Dear colleague,

Two thickness series on a bilayer gate stack, one in the SiO$_2$ and one in the high-permittivity oxide, determine the charge at each of the two oxide interfaces. They leave the work-function difference and the interface dipoles joined in one sum, however many thicknesses you grow. Both statements follow from the electrostatics of the stack at flat band.

\section*{Premises and signs}

Let $x$ run from the silicon towards the gate. The Si/SiO$_2$ interface lies at $x=0$, the interface between the two oxides at $x=d_1$, and the gate at $x=d_1+d_2$. I use four premises.

\begin{enumerate}
\item The stack is uniform in its plane. Each oxide is a linear dielectric whose permittivity does not depend on its thickness: $\varepsilon_{\rm ox}$ for SiO$_2$ and $\varepsilon_2$ for the upper oxide.
\item The net oxide charge consists of two sheets, $Q_1$ at $x=0$ and $Q_2$ at $x=d_1$, both in charge per area and with their signs. $Q_1$ includes the charge held by interface states at flat band. Both charges are the same in all your stacks.
\item Thin dipole layers may sit at the three interfaces. Their potential steps are the same in all your stacks, as are the gate metal and the silicon doping.
\item Each reading is the gate voltage at flat band. The silicon then has no space charge and no field, and the interior of the gate has no field either.
\end{enumerate}

The equivalent oxide thickness (EOT) of a layer is the thickness of SiO$_2$ with the same capacitance per area. For the two layers this means
\begin{equation}
t_1=d_1,\qquad t_2=\frac{\varepsilon_{\rm ox}}{\varepsilon_2}\,d_2 .
\label{eot}
\end{equation}

The sign of a dipole step needs a convention. Put a sheet of charge $-\sigma$ at $x_0$ and a sheet $+\sigma$ at $x_0+\delta$, in a medium of permittivity $\varepsilon$. By Gauss's law the pair adds a displacement $-\sigma$ between its sheets and none outside. The added field is $-\sigma/\varepsilon$, so on the way to the gate the electrostatic potential $\psi$ rises by
\begin{equation}
\Delta_j=\frac{\sigma\delta}{\varepsilon}.
\label{dip}
\end{equation}
Letting $\delta\to0$ at fixed $\sigma\delta$ gives a sharp step that takes up no thickness. A dipole with its positive end towards the gate thus counts as positive. The total step is $\Delta=\Delta_1+\Delta_2+\Delta_3$, summed over the three interfaces.

\section*{From Fermi levels to potentials}

Let $\Phi_m$ and $\Phi_s$ be the work functions of the separate gate metal and the separate silicon, both as energies. I refer $\psi$ to the local vacuum level, whose energy is $E_{\rm vac}=-e\psi$ up to a common constant. In this convention $\Delta$ contains every interface step that arises beyond the alignment of the two vacuum levels. At flat band the levels in the two electrodes satisfy
\begin{equation}
E_{\rm vac}^{\rm Si}=E_F^{\rm Si}+\Phi_s,\qquad
E_{\rm vac}^{\rm gate}=E_F^{\rm gate}+\Phi_m .
\label{vac}
\end{equation}
The applied voltage separates the Fermi levels. A positive gate voltage lowers the electron energy in the gate:
\begin{equation}
E_F^{\rm gate}-E_F^{\rm Si}=-eV_{\rm FB}.
\label{fermi}
\end{equation}
Subtract the two relations in \eqref{vac}, insert \eqref{fermi}, and divide by $-e$. With $\Phi_{ms}=\Phi_m-\Phi_s$ this gives
\begin{equation}
\psi_{\rm gate}-\psi_{\rm Si}=V_{\rm FB}-\frac{\Phi_{ms}}{e}.
\label{psi}
\end{equation}
The flat-band voltage is therefore the work-function term plus the potential difference across the insulator. That difference has two parts, the dipole steps and the integral of the field set up by the sheet charges:
\begin{equation}
V_{\rm FB}=\frac{\Phi_{ms}}{e}+\Delta-\int_0^{d_1+d_2}\frac{D(x)}{\varepsilon(x)}\,dx .
\label{vint}
\end{equation}
Here $D$ is the displacement due to $Q_1$, $Q_2$ and their counter-charge in the gate. The dipole fields are already counted in $\Delta$.

\section*{The field of the two charges}

The silicon has no field at flat band, so $D=0$ for $x<0$. Gauss's law raises $D$ by the sheet charge at each charged interface:
\begin{equation}
D=Q_1\quad(0<x<d_1),\qquad D=Q_1+Q_2\quad(d_1<x<d_1+d_2).
\label{gauss}
\end{equation}
The gate ends this field with a surface charge $-(Q_1+Q_2)$. Since $D$ is constant in each layer, the integral in \eqref{vint} is a sum of two products, and \eqref{eot} turns both lengths into EOTs:
\begin{equation}
\int_0^{d_1+d_2}\frac{D}{\varepsilon}\,dx
=\frac{Q_1d_1}{\varepsilon_{\rm ox}}+\frac{(Q_1+Q_2)d_2}{\varepsilon_2}
=\frac{Q_1t_1+(Q_1+Q_2)t_2}{\varepsilon_{\rm ox}} .
\label{drop}
\end{equation}
Collecting the terms in $Q_1$ and inserting the result in \eqref{vint}, we have
\begin{equation}
V_{\rm FB}=\frac{\Phi_{ms}}{e}+\Delta-\frac{Q_1(t_1+t_2)+Q_2t_2}{\varepsilon_{\rm ox}} .
\label{main}
\end{equation}
Each charge enters with its EOT distance from the gate as lever arm. Positive charge moves the flat-band voltage to more negative values.

\section*{What the two series give}

Write the thickness-independent part as
\begin{equation}
V_0=\frac{\Phi_{ms}}{e}+\Delta .
\label{v0}
\end{equation}
Equation \eqref{main} is then a plane over the $(t_1,t_2)$ coordinates:
\begin{equation}
V_{\rm FB}=V_0+s_1t_1+s_2t_2,\qquad
s_1=-\frac{Q_1}{\varepsilon_{\rm ox}},\qquad
s_2=-\frac{Q_1+Q_2}{\varepsilon_{\rm ox}} .
\label{plane}
\end{equation}
Your SiO$_2$ series at fixed $t_2$ measures $s_1$, and your high-permittivity series at fixed $t_1$ measures $s_2$. The second slope contains both charges, because the field in the upper oxide carries the flux of both sheets. Solving for the charges gives
\begin{equation}
Q_1=-\varepsilon_{\rm ox}s_1,\qquad Q_2=\varepsilon_{\rm ox}(s_1-s_2).
\label{charges}
\end{equation}

Three stacks suffice if the two series share one of them. Let stack A have EOTs $(a,b)$, stack B $(a+A,b)$ and stack C $(a,b+B)$, with positive steps $A$ and $B$. Then
\begin{equation}
s_1=\frac{V_B-V_A}{A},\qquad s_2=\frac{V_C-V_A}{B},\qquad V_0=V_A-s_1a-s_2b .
\label{three}
\end{equation}

For a larger set of stacks you can fit the plane by least squares. The fit is unique if and only if the points $(t_1,t_2)$ do not all lie on one line. To see this, suppose two different planes gave the same values at all points. Their difference, $c_0+c_1t_1+c_2t_2$, would vanish at every point. If $c_1=c_2=0$, then $c_0=0$ as well and the planes coincide. Otherwise the zeros of the difference form a line, and all points lie on it. Conversely, if all points lie on a line, the linear function that vanishes on this line can be added to any fit without changing a fitted value. For three stacks the same condition appears in the determinant of the equations for $Q_1$, $Q_2$ and $V_0$:
\begin{equation}
\det=\frac{(a_2-a_1)(b_3-b_1)-(a_3-a_1)(b_2-b_1)}{\varepsilon_{\rm ox}^2},
\label{det}
\end{equation}
where stack $i$ has EOTs $(a_i,b_i)$. The numerator is, up to its sign, twice the area of the triangle spanned by the stacks. A single series has zero area and cannot fix all three quantities.

\section*{What no thickness series can give}

Choose any voltage $\lambda$ and change the two constants together:
\begin{equation}
\frac{\Phi_{ms}}{e}\to\frac{\Phi_{ms}}{e}+\lambda,\qquad \Delta\to\Delta-\lambda .
\label{shift}
\end{equation}
Equation \eqref{main} then returns the same $V_{\rm FB}$ for every pair $(t_1,t_2)$. No set of thicknesses, however large or precise, can therefore tell one value of $\lambda$ from another. The series fix $V_0$ and leave its division open. The same argument applies within $\Delta$: you may move a voltage from one interface dipole to another without changing a reading.

The intercept does define an effective work function of the gate,
\begin{equation}
\Phi_{\rm eff}=\Phi_m+e\Delta=\Phi_s+eV_0 .
\label{eff}
\end{equation}
If you know $\Phi_s$, the series give you $\Phi_{\rm eff}$. To obtain $\Delta$ you need $\Phi_m$ from a separate source.

A charge close to the gate joins the same sum. Let a sheet $Q_3$ lie in the upper oxide at a fixed EOT distance $\ell$ from the gate. By the lever-arm rule it adds $-Q_3\ell/\varepsilon_{\rm ox}$ to $V_{\rm FB}$. This term does not depend on $t_1$ or $t_2$, so the series count it as part of $\Delta$. With its counter-charge in the gate, the sheet is indeed a dipole in the sense of \eqref{dip}. For $\ell=0$ its contribution vanishes.

Comparisons between sets of stacks take you one step further. Suppose a second set has the same gate metal and silicon but another dielectric sequence, with total step $\Delta'$ and intercept $V_0'$. The work-function terms cancel in the difference:
\begin{equation}
V_0-V_0'=\Delta-\Delta' .
\label{diffdip}
\end{equation}
You thus obtain a change of dipole, while the separate values stay open.

Suppose instead that you keep the dielectrics and the silicon and replace the gate metal. With primes for the second metal, the intercepts give
\begin{equation}
\frac{e(V_0'-V_0)}{\Phi_m'-\Phi_m}
=1+\frac{e(\Delta'-\Delta)}{\Phi_m'-\Phi_m}.
\label{pin}
\end{equation}
This ratio describes Fermi-level pinning between the two metals. It equals 1 if the dipole does not respond to the change of metal, and 0 if the dipole cancels the change of work function. Its denominator requires the difference between the work functions of the two metals, so one metal and its two thickness series cannot supply the ratio.

\section*{Two intercepts that look like $V_0$}

A plot against the total EOT, $T=t_1+t_2$, needs care. At fixed $t_2$ and at fixed $t_1$, respectively, equation \eqref{main} reads
\begin{equation}
V_{\rm FB}=\Bigl(V_0-\frac{Q_2t_2}{\varepsilon_{\rm ox}}\Bigr)-\frac{Q_1}{\varepsilon_{\rm ox}}T,
\qquad
V_{\rm FB}=\Bigl(V_0+\frac{Q_2t_1}{\varepsilon_{\rm ox}}\Bigr)-\frac{Q_1+Q_2}{\varepsilon_{\rm ox}}T .
\label{appint}
\end{equation}
The brackets are the intercepts at $T=0$. Neither equals $V_0$ unless $Q_2$ or the fixed thickness vanishes. For positive $Q_2$ the first intercept lies below $V_0$ and the second above it. If you read either as a work function, you assign the charge between the oxides to the gate. Formula \eqref{three} removes this error, because it extrapolates both thicknesses to zero.

An offset in the thickness scale acts on the intercept too. Let the true EOTs be $t_1+\tau_1$ and $t_2+\tau_2$, with the same offsets in all stacks. The slopes with respect to your nominal values stay as they are, and so do the charges from \eqref{charges}. The intercept you infer becomes
\begin{equation}
V_0^{\rm inf}=V_0+s_1\tau_1+s_2\tau_2 .
\label{offset}
\end{equation}

\section*{Testing the premise of sheet charge}

You can test the premise that the charge lies in sheets. Add uniform volume charges $\rho_1$ in the SiO$_2$ and $\rho_2$ in the upper oxide. Their contribution to the displacement is $\rho_1x$ in the first layer and $\rho_1d_1+\rho_2(x-d_1)$ in the second. Integrating $-D/\varepsilon$ over both layers and using \eqref{eot}, we find the additional voltage
\begin{equation}
\delta V=-\frac{\rho_1}{\varepsilon_{\rm ox}}\Bigl(\frac{t_1^2}{2}+t_1t_2\Bigr)
-\frac{\rho_2\varepsilon_2}{2\varepsilon_{\rm ox}^2}\,t_2^2 .
\label{bulk}
\end{equation}
The charge in the SiO$_2$ produces a product term $t_1t_2$, which a fourth stack D at $(a+A,b+B)$ isolates:
\begin{equation}
V_D-V_B-V_C+V_A=-\frac{\rho_1AB}{\varepsilon_{\rm ox}} .
\label{mixed}
\end{equation}
All other terms depend on one thickness alone or on none, and they cancel. For the upper oxide take three EOTs $b$, $b+B$ and $b+2B$ at one $t_1$. The terms linear in $t_2$ cancel in the second difference:
\begin{equation}
V(b+2B)-2V(b+B)+V(b)=-\frac{\rho_2\varepsilon_2B^2}{\varepsilon_{\rm ox}^2} .
\label{second}
\end{equation}
Within this extended model, zero values of both combinations mean $\rho_1=\rho_2=0$, and \eqref{main} applies.

\section*{Reading errors}

Let the three readings in \eqref{three} have independent errors with a common standard deviation $u$, and take thicknesses and permittivity as known. Each result is a linear combination of the readings, so its variance is $u^2$ times the sum of the squared coefficients. For $Q_1$ the coefficients of $V_A$ and $V_B$ are $\pm\varepsilon_{\rm ox}/A$. For $Q_2$ equations \eqref{charges} and \eqref{three} give
\begin{equation}
Q_2=\varepsilon_{\rm ox}\Bigl[\Bigl(\frac1B-\frac1A\Bigr)V_A+\frac{V_B}{A}-\frac{V_C}{B}\Bigr].
\label{q2coef}
\end{equation}
In $V_0$ the coefficients of $V_A$, $V_B$ and $V_C$ are $1+a/A+b/B$, $-a/A$ and $-b/B$. The standard deviations follow:
\begin{equation}
u(Q_1)=\frac{\sqrt2\,\varepsilon_{\rm ox}u}{A},\qquad
u(Q_2)=\varepsilon_{\rm ox}u\sqrt{\Bigl(\frac1B-\frac1A\Bigr)^2+\frac1{A^2}+\frac1{B^2}},
\label{uq}
\end{equation}
\begin{equation}
u(V_0)=u\sqrt{\Bigl(1+\frac aA+\frac bB\Bigr)^2+\frac{a^2}{A^2}+\frac{b^2}{B^2}} .
\label{uv}
\end{equation}
Since $A$ and $B$ are positive, longer steps at fixed $a$ and $b$ reduce each term under the root in \eqref{uv}, and with them the error of $V_0$. None of these errors concerns the division of $V_0$, which \eqref{shift} leaves open even for $u=0$.

\section*{A model W/ZrO$_2$/SiO$_2$ stack}

Take a model stack with a W gate, ZrO$_2$ as the upper oxide and SiO$_2$ on silicon. The inner interface, between the two oxides, holds 10¹² positive elementary charges per cm$^2$. All other material parameters are assumed: relative permittivities of 3.9 for SiO$_2$ and 20 for ZrO$_2$, 2 × 10¹¹ positive elementary charges per cm$^2$ at Si/SiO$_2$, $\Phi_{ms}/e=$ 0.3 V and $\Delta=$ 0.2 V. The results belong to this model.

Equation \eqref{main} gives these flat-band voltages for the three stacks and for the fourth one used as a test:

\begin{center}
\begin{tabular}{lcccc}
Stack & $t_1$ (nm) & $t_2$ (nm) & $d_2$ (nm) & $V_{\rm FB}$ (mV)\\
\hline
A & 1 & 1 & 5.13 & 435.0\\
B & 4 & 1 & 5.13 & 407.2\\
C & 1 & 2 & 10.3 & 379.4\\
D & 4 & 2 & 10.3 & 351.5
\end{tabular}
\end{center}

Now treat the first three voltages as your data. The slopes are $s_1=$ −9.28 mV/nm and $s_2=$ −55.7 mV/nm. Equation \eqref{charges} returns $Q_1/e=$ 2.00 × 10¹¹ cm$^{-2}$ and $Q_2/e=$ 1.00 × 10¹² cm$^{-2}$, and \eqref{three} returns $V_0=$ 500.0 mV. The combination in \eqref{mixed} vanishes, as it must without volume charge.

Plotted against total EOT, the line through A and B meets $T=0$ at 453.6 mV, and the line through A and C meets it at 546.4 mV. The two values differ by 92.8 mV, although all stacks share one gate and one set of dipoles. The difference is $Q_2(a+b)/\varepsilon_{\rm ox}$, the effect of the charge at the inner interface.

The SiO$_2$ series at $t_2=$ 1 nm and the ZrO$_2$ series at $t_1=$ 1 nm are compared in the figure, which plots $V_{\rm FB}$ against $T$ and extends both lines to $T=0$. The charges are fixed at $Q_1/e=$ 2 × 10¹¹ cm$^{-2}$ and $Q_2/e=$ 10¹² cm$^{-2}$. The lines cross at stack A and reach $T=0$ on opposite sides of the horizontal line at $V_0=$ 500.0 mV.

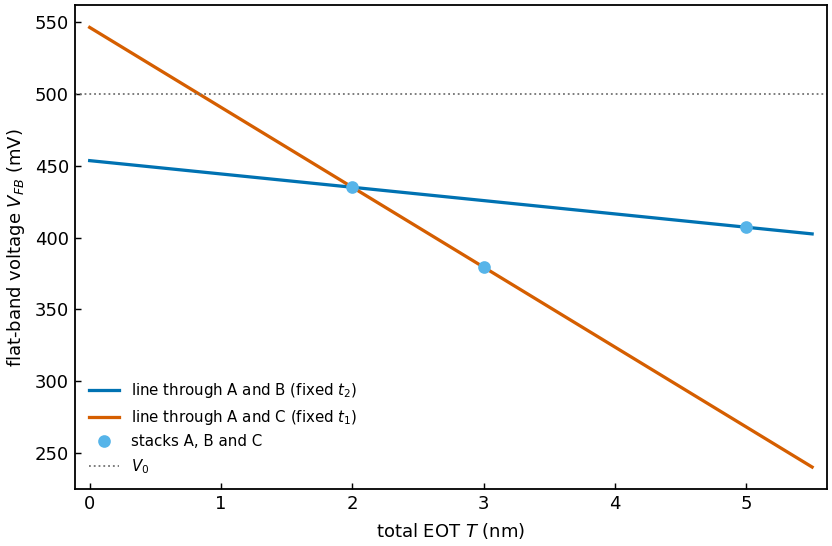

With an assumed reading error of $u=$ 5 mV, equations \eqref{uq} and \eqref{uv} give standard deviations of 5.1 × 10¹⁰ cm$^{-2}$ for $Q_1/e$, 1.3 × 10¹¹ cm$^{-2}$ for $Q_2/e$ and 13 mV for $V_0$.

Finally, replace the assumed pair by $\Phi_{ms}/e=$ 0.55 V and $\Delta=$ -0.05 V. The dipole has changed its sign, yet all four voltages in the table stay the same. Your two series would report the same charges and the same $V_0$ for both models.